Conversion etching of SiO₂: half-cycle mass balance, limits and scaling

Premises

A cycle is an HF step (1), then a trimethylaluminium (TMA) step (2):

(1) 2 Al₂O₃ + 12 HF → 4 AlF₃ + 6 H₂O
(2a) 4 AlF₃ + 8 Al(CH₃)₃ → 12 AlF(CH₃)₂
(2b) 3 SiO₂ + 4 Al(CH₃)₃ → 2 Al₂O₃ + 3 Si(CH₃)₄

Assume no other reactions and instant completion of 2a. SiO₂, Al₂O₃ and AlF₃ are solid; all other species leave, so no ligands are retained. Amounts are moles of reaction per area. Mass gains count positive.

With molar masses M:

S = 3M(SiO₂) = 180.2 g/mol
A = 2M(Al₂O₃) = 203.9 g/mol
B = 4M(AlF₃) = 335.9 g/mol
G = B − A = 12M(F) − 6M(O)

Mass balance

Per cycle, reactions 1 and 2a advance by f, and 2b by c:

Δm₁ = Gf, Δm₂ = −Bf + (A − S)c.

The net loss is L = Af − (A − S)c. Define R = Δm₁/L.

Stationary alumina means c = f = u, so L = Su. Per 3 SiO₂ removed, the HF step gains G = 132 g/mol and the TMA step loses G + S = 312 g/mol. Hence

R = R₀ = G/S = 0.732,

independent of alumina thickness.

Dimensional analysis

Let a be the alumina amount, counted in units of 2 Al₂O₃. Assume da/dt = −ka during step 1 (duration t₁) and d(a²)/dt = K during step 2 (duration t₂), with constant k and K.

These supply one amount, b = √(Kt₂), and one pure number, θ = kt₁. Thus u/b is a function of θ, and u ∝ √t₂ without a crossover.

HF exposure θ

After successive cycles, aₙ₊₁² = aₙ² exp(−2θ) + b². The fixed point is

a* = b/√(1 − exp(−2θ)),
u = a*(1 − exp(−θ)) = b√tanh(θ/2).

The deviation aₙ² − a*² decays as exp(−2nθ), relaxing over 1/(2θ) cycles. Expanding in θ or exp(−θ):

• θ ≪ 1: a* ≈ b(1 + θ/2)/√(2θ), u ≈ b√(θ/2)(1 − θ²/24).
• θ ≫ 1: a* ≈ b[1 + exp(−2θ)/2], u ≈ b[1 − exp(−θ)].

The leading terms cross at θ = 1/2 for a* and θ = 2 for u.

Compared with their leading terms, the exact a*/b lies above and the exact u/b below, each departing most at its own crossover in θ. At small θ the two curves separate as 1/√(2θ) and √(θ/2), so a large alumina amount goes with a small advance per cycle. At large θ each HF step removes nearly all the alumina, and both a* and u saturate at b.

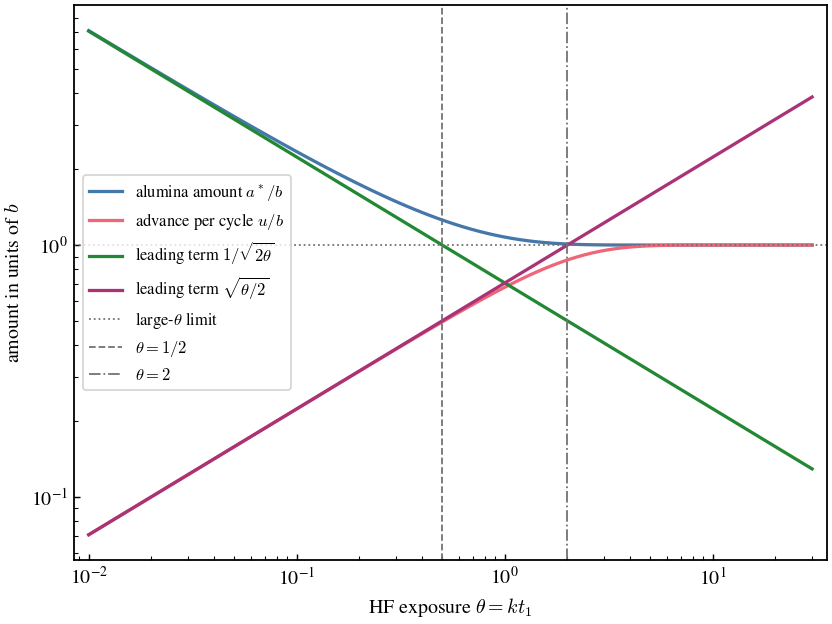

Nonstationary alumina

Put q = c/f and qₚ = A/(A − S) = 8.61. The balance gives R = (G/A)/(1 − q/qₚ).

• q ≪ qₚ: R ≈ (G/A)(1 + q/qₚ); G/A = 0.647 describes etching of alumina without conversion.
• q near 1: R ≈ R₀[1 + (q − 1)/(qₚ − 1)].
• q ≫ qₚ: R ≈ −(G/A)(qₚ/q)(1 + qₚ/q); the cycle gains mass.

At the crossover q = qₚ, L vanishes although SiO₂ is consumed.

Transient ligands

Return to stationary alumina, with SiO₂ density ρ and etch per cycle d, so L = ρd. Now allow a ligand mass w per area, added by TMA and removed by HF, leaving u unchanged. Then Δm₁ = Gu − w and

R = R₀(1 − d₀/d), d₀ = w/(ρR₀).

• d ≫ d₀: R ≈ R₀, with relative correction −d₀/d.
• d ≪ d₀: R ≈ −w/(ρd), with relative correction −d/d₀.

The HF mass change reverses sign at d = d₀.

Numbers

Take d = 0.03 Å and a model oxide of assumed density 2.2 g/cm³. For w = 0, per cycle:

L = 0.660 ng/cm²
Δm₁ = +0.483 ng/cm²
Δm₂ = −1.14 ng/cm²

At this d, assumed exposures θ = 0.01 and 0.1 give alumina masses Aa* of 75.0 and 7.85 ng/cm², relaxing over 50 and 5 cycles. Both have R = R₀.

A ligand mass w = 0.483 ng/cm², that of 0.194 methyl groups per nm², cancels the model's HF gain.